# Drop pitch and residual-layer noise from volume balance

**Conventions.** The template has a flat mesa plane with straight-walled recesses of depth $H$. Recesses take up the fraction $\phi$ of the template area. The residual layer $h_r$ is the liquid gap between wafer and mesa plane. Where the gap varies, $h_r$ means its average over the whole patch, with the mesa plane continued across the recess openings. All thicknesses refer to the liquid before curing.

**Premises.** The liquid is incompressible and does not evaporate. Every recess is full and no gas is left. A patch is *closed* if no net liquid crosses its edge.

## Problem 1: Liquid per unit area

(a) Find the mean liquid thickness $\bar h$ under a patterned template. (b) Check it for round pillars of radius $r$ on a square array of period $a$.

**Solution.**

(a) Split unit area into two parts.

- Under the mesa: area $1-\phi$, thickness $h_r$.
- Under the recesses: area $\phi$, thickness $h_r+H$.

The sum is

$$\bar h=(1-\phi)h_r+\phi(h_r+H)=h_r+\phi H .$$

The residual layer counts with full weight, because it also runs beneath the pillars. The depth counts with weight $\phi$.

For a gap that varies across the patch, the liquid volume over area $A$ is the integral of the gap plus the recess volume $\phi HA$. Division by $A$ gives the same formula with $h_r$ as the average gap.

(b) One array cell has area $a^2$ and holds one pillar of area $\pi r^2$. Its liquid volume is

$$\pi r^2(h_r+H)+(a^2-\pi r^2)h_r=a^2h_r+\pi r^2H .$$

Division by $a^2$ gives $h_r+\phi H$ with $\phi=\pi r^2/a^2$. The pillar shape enters through its area alone.

## Problem 2: From thickness to pitch

Drops of volume $v$ sit on a square lattice of pitch $p$. (a) Find $p$ for a target $h_r$. (b) Find the change of $h_r$ caused by a small pitch error. (c) Generalise to a rectangular lattice.

**Solution.**

(a) Each drop feeds one lattice cell of area $p^2$. Volume balance reads $v=p^2\bar h$, so

$$p=\sqrt{\frac{v}{h_r+\phi H}} .$$

(b) Solve the balance for the residual layer:

$$h_r=\frac{v}{p^2}-\phi H .$$

Differentiate at fixed $v$, $\phi$ and $H$:

$$\frac{\partial h_r}{\partial p}=-\frac{2v}{p^3}=-\frac{2\bar h}{p},\qquad \delta h_r=-2\bar h\,\frac{\delta p}{p}.$$

A relative pitch error thus acts with a factor of 2, and it multiplies $\bar h$, not $h_r$. A positive residual layer requires $p<\sqrt{v/(\phi H)}$.

(c) With pitches $p_x$ and $p_y$ the cell area is $p_xp_y$. The balance fixes the product:

$$p_xp_y=\frac{v}{\bar h}.$$

One of the two pitches remains free.

## Problem 3: Two pattern densities in one field

Regions 1 and 2 have recessed fractions $\phi_1$ and $\phi_2$ and the same depth $H$. (a) Both receive drops at one pitch $p$ and both are closed. Find the step in residual layer. (b) Find the pitch ratio that removes the step. (c) Liquid now passes between the regions until the gap is the same in both. Find that gap for a common pitch.

**Solution.**

(a) Apply the balance of Problem 2 to each region and subtract:

$$h_{r2}-h_{r1}=-(\phi_2-\phi_1)H .$$

The denser region has the thinner residual layer, since its recesses take up more of the same supply. Drop volume and pitch cancel from the step.

(b) Demand one value $h_r$ in both regions:

$$\frac{p_2}{p_1}=\sqrt{\frac{h_r+\phi_1H}{h_r+\phi_2H}} .$$

The denser region needs the smaller pitch.

(c) Let the regions occupy fractions $w_1$ and $w_2=1-w_1$ of the field. The field as a whole is closed, so its total volume balance gives

$$h_r=\frac{v}{p^2}-(w_1\phi_1+w_2\phi_2)H=w_1h_{r1}+w_2h_{r2},$$

where $h_{r1}$ and $h_{r2}$ are the closed-region values from (a). With the matched pitches of (b), both closed-region values already agree, so a common gap requires no net flow between the regions.

## Problem 4: Where a volume error goes

A closed patch is fed by $n$ drops on the lattice designed for nominal volume $v$. Drop $i$ has volume $v(1+\varepsilon_i)$. (a) Find the error of the mean residual layer. (b) Express it relative to $h_r$. (c) Find the effect of one missing drop.

**Solution.**

(a) The patch area is $A=np^2=nv/\bar h$. The actual volume is $v\sum_i(1+\varepsilon_i)$. The recesses are full in both the nominal and the actual case, so they hold $\phi HA$ in both. The whole excess enters the gap:

$$\delta h_r=\frac{v\sum_i\varepsilon_i}{A}=\bar h\,\frac1n\sum_{i=1}^{n}\varepsilon_i .$$

This is exactly linear in the errors. It holds as long as $h_r+\delta h_r$ stays positive, because the recesses are then still full. The error of the mean total thickness is the same quantity, since $\phi H$ is fixed.

(b) Write $\bar\varepsilon$ for the average of the $\varepsilon_i$. Then

$$\frac{\delta h_r}{h_r}=\left(1+\frac{\phi H}{h_r}\right)\bar\varepsilon .$$

The relative residual-layer error exceeds the relative volume error whenever $\phi H>0$. The residual layer absorbs the error of all the liquid, including the part that fills the pillars.

(c) A missing drop has $\varepsilon=-1$. With the other drops nominal,

$$\delta h_r=-\frac{\bar h}{n}.$$

To keep the size of this loss within a tolerance $t$, the patch must share it over $n\ge\bar h/t$ drops.

## Problem 5: Independent drop errors

The $\varepsilon_i$ have mean zero, are independent, and have standard deviation $\sigma_v/v$. (a) Find the rms error of the mean thickness over a closed patch. (b) Two closed patches with $n_1$ and $n_2$ drops are joined. Show that the result keeps its form. (c) Contrast it with the worst case for bounded errors.

**Solution.**

(a) Square the result of Problem 4 and average over the errors:

$$\langle\delta h_r^2\rangle=\frac{\bar h^2}{n^2}\left(\sum_i\langle\varepsilon_i^2\rangle+\sum_{i\ne j}\langle\varepsilon_i\varepsilon_j\rangle\right).$$

Independence and zero mean remove each cross term. The first sum is $n(\sigma_v/v)^2$. Hence

$$\delta h_{\rm rms}=(h_r+\phi H)\,\frac{\sigma_v}{v}\,\frac{1}{\sqrt n}.$$

No particular distribution was assumed. A finite variance suffices.

(b) The joined patch has the area-weighted mean error

$$\delta h_r=\frac{n_1\delta h_1+n_2\delta h_2}{n_1+n_2}.$$

The two errors are independent, with variances $\bar h^2(\sigma_v/v)^2/n_1$ and $\bar h^2(\sigma_v/v)^2/n_2$. The variance of the combination is

$$\bar h^2\left(\frac{\sigma_v}{v}\right)^2\frac{n_1+n_2}{(n_1+n_2)^2}=\frac{\bar h^2(\sigma_v/v)^2}{n_1+n_2}.$$

This is the formula of (a) with $n=n_1+n_2$. If a flat template lets all $N$ drops of a closed field share one gap, the gap error is the same everywhere and has rms $\bar h(\sigma_v/v)/\sqrt N$.

(c) Let $|\varepsilon_i|\le e$. The largest possible $|\delta h_r|$ is $\bar he$, reached when all errors equal $+e$ or all equal $-e$. This bound does not fall with $n$. The factor $1/\sqrt n$ belongs to the rms value and rests on independence.

## Problem 6: Fixed patch area and shared errors

(a) Rewrite the rms error for a patch of given area $A$, and find the effect of halving the drop volume. (b) Let $\varepsilon_i=c+b_i$, where $c$ is common to all drops and the $b_i$ are individual. All are independent with mean zero and standard deviations $\sigma_c$ and $\sigma_b$. Find the rms error. (c) Find the number of drops needed for a tolerance $t$ on the rms error.

**Solution.**

(a) Insert $n=A\bar h/v$, with $A$ a whole number of lattice cells:

$$\delta h_{\rm rms}=\frac{\sigma_v}{v}\sqrt{\frac{v\bar h}{A}}=\sigma_v\sqrt{\frac{\bar h}{vA}} .$$

Halve $v$ at fixed $A$ and $\bar h$, so that the drop count doubles. Two cases follow.

- Fixed relative error $\sigma_v/v$: the first form shows that the noise falls by $\sqrt2$.
- Fixed absolute error $\sigma_v$: the second form shows that the noise rises by $\sqrt2$.

Smaller drops therefore help at fixed relative error and harm at fixed absolute error.

(b) The average of the errors is $c+\frac1n\sum_ib_i$. Its two parts are independent, so their variances add:

$$\delta h_{\rm rms}=\bar h\sqrt{\sigma_c^2+\frac{\sigma_b^2}{n}} .$$

For $\sigma_c=0$ this is the result of Problem 5 with $\sigma_b=\sigma_v/v$. For growing $n$ it tends to $\bar h\sigma_c$. Averaging over drops leaves the shared part untouched.

(c) Set $\delta h_{\rm rms}\le t$ and solve for $n$:

$$n\ge\frac{\sigma_b^2}{(t/\bar h)^2-\sigma_c^2},\qquad \bar h\sigma_c<t .$$

If $\bar h\sigma_c\ge t$ and $\sigma_b>0$, no finite $n$ meets the tolerance.

## Problem 7: Drop map for contact pillars

Drops of 0.6 pL feed a template with contact-pillar recesses 30 nm deep at 10% recessed area. The target residual layer is 15 nm. (a) Find the square pitch. (b) A pillar-free border surrounds the array. Find its residual layer at the array pitch, and the pitch that restores the target. Treat border and array as closed. (c) The dispenser of the model accepts pitches in steps of an assumed 5 µm. Choose a lattice for the array.

**Solution.**

(a) One picolitre is $(10\ \mu\mathrm m)^3$, so $v$ = 600 µm³. The pillars add $\phi H$ = 3 nm to the residual layer:

$\bar h$ = 18 nm.

The square pitch is

$p=\sqrt{v/\bar h}$ = 183 µm.

(b) The border has $\phi=0$. At the array pitch its residual layer equals $v/p^2$ = 18 nm. The step above the target is $\phi H$, as in Problem 3. The border pitch that restores the target is $\sqrt{v/h_r}$ = 200 µm.

(c) The two grid values around the ideal pitch are 180 µm and 185 µm. Each lattice gives the residual layer $v/(p_xp_y)-\phi H$.

| $p_x$ (µm) | $p_y$ (µm) | Change of $h_r$ from target (nm) |
|---|---|---|
| 180 | 180 | 0.519 |
| 185 | 185 | −0.469 |
| 180 | 185 | 0.0180 |

The rectangular lattice has the smallest deviation of the three. Its cell area lies between those of the two square lattices.

## Problem 8: Residual-layer noise for contact pillars

Take the array of Problem 7 with the ideal square pitch. The individual drop error is an assumed $\sigma_b$ = 3%. (a) Find the rms error of the mean thickness for several patch sizes. (b) Find the smallest square block of drops whose rms error is within 0.1 nm. (c) Repeat (b) with an additional shared error of an assumed $\sigma_c$ = 0.3%. (d) Find the effect of one missing drop in the block of (c). Treat each patch as closed.

**Solution.**

(a) For independent errors, $\sigma_v/v=\sigma_b$. One drop cell has the rms error

$\bar h\sigma_v/v$ = 0.540 nm.

Relative to the residual layer this is 3.60%, larger than the volume error by the factor $\bar h/h_r$ = 1.20. A square patch of $n$ drops has side $\sqrt n\,p$ and the single-cell error divided by $\sqrt n$. The last column adds the shared error of part (c).

| $n$ | Side (mm) | Independent errors, rms (nm) | With shared error, rms (nm) |
|---|---|---|---|
| 9 | 0.548 | 0.180 | 0.188 |
| 36 | 1.10 | 0.0900 | 0.105 |
| 144 | 2.19 | 0.0450 | 0.0703 |

(b) The tolerance requires

$n\ge(\bar h\sigma_b/t)^2$ = 29.2.

The next whole number is 30. A square block needs at least the square root of this bound along each side, rounded up: 6 by 6 drops. Its side is 1.10 mm.

(c) The shared part alone gives $\bar h\sigma_c$ = 0.0540 nm. This is below the tolerance, so a finite block exists. Problem 6 gives

$n\ge\sigma_b^2/[(t/\bar h)^2-\sigma_c^2]$ = 41.2.

The smallest square block is now 7 by 7 drops, with side 1.28 mm. The shared error has enlarged the block. The tolerance would be out of reach at any block size for $\sigma_c\ge t/\bar h$ = 0.556%.

With independent errors alone the rms error keeps falling as $1/\sqrt n$, whereas with the shared error it crosses the tolerance at a larger $n$ and levels off towards $\bar h\sigma_c$. The curves show the rms error of the mean thickness against the number of drops in a closed patch, at fixed $\bar h$ = 18 nm and $\sigma_b$ = 3%, without a shared error and with $\sigma_c$ = 0.3%.

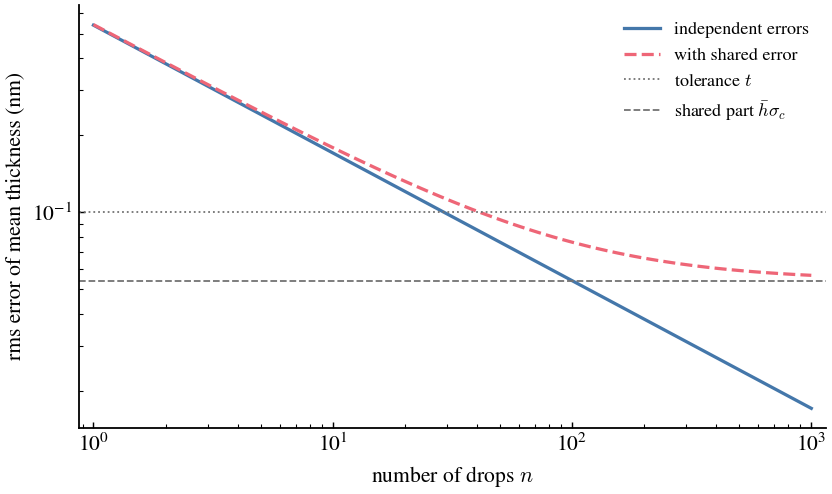

(d) One missing drop among otherwise nominal drops lowers the mean residual layer of this block by

$\bar h/n$ = 0.367 nm.

This exceeds the tolerance set for the rms error. Spreading the loss to 0.1 nm takes $\bar h/t$ = 180 drops in one closed patch.

For this model, the ideal square pitch is 183 µm, with an rms mean-thickness error of 0.540 nm divided by $\sqrt n$ for independent drop errors.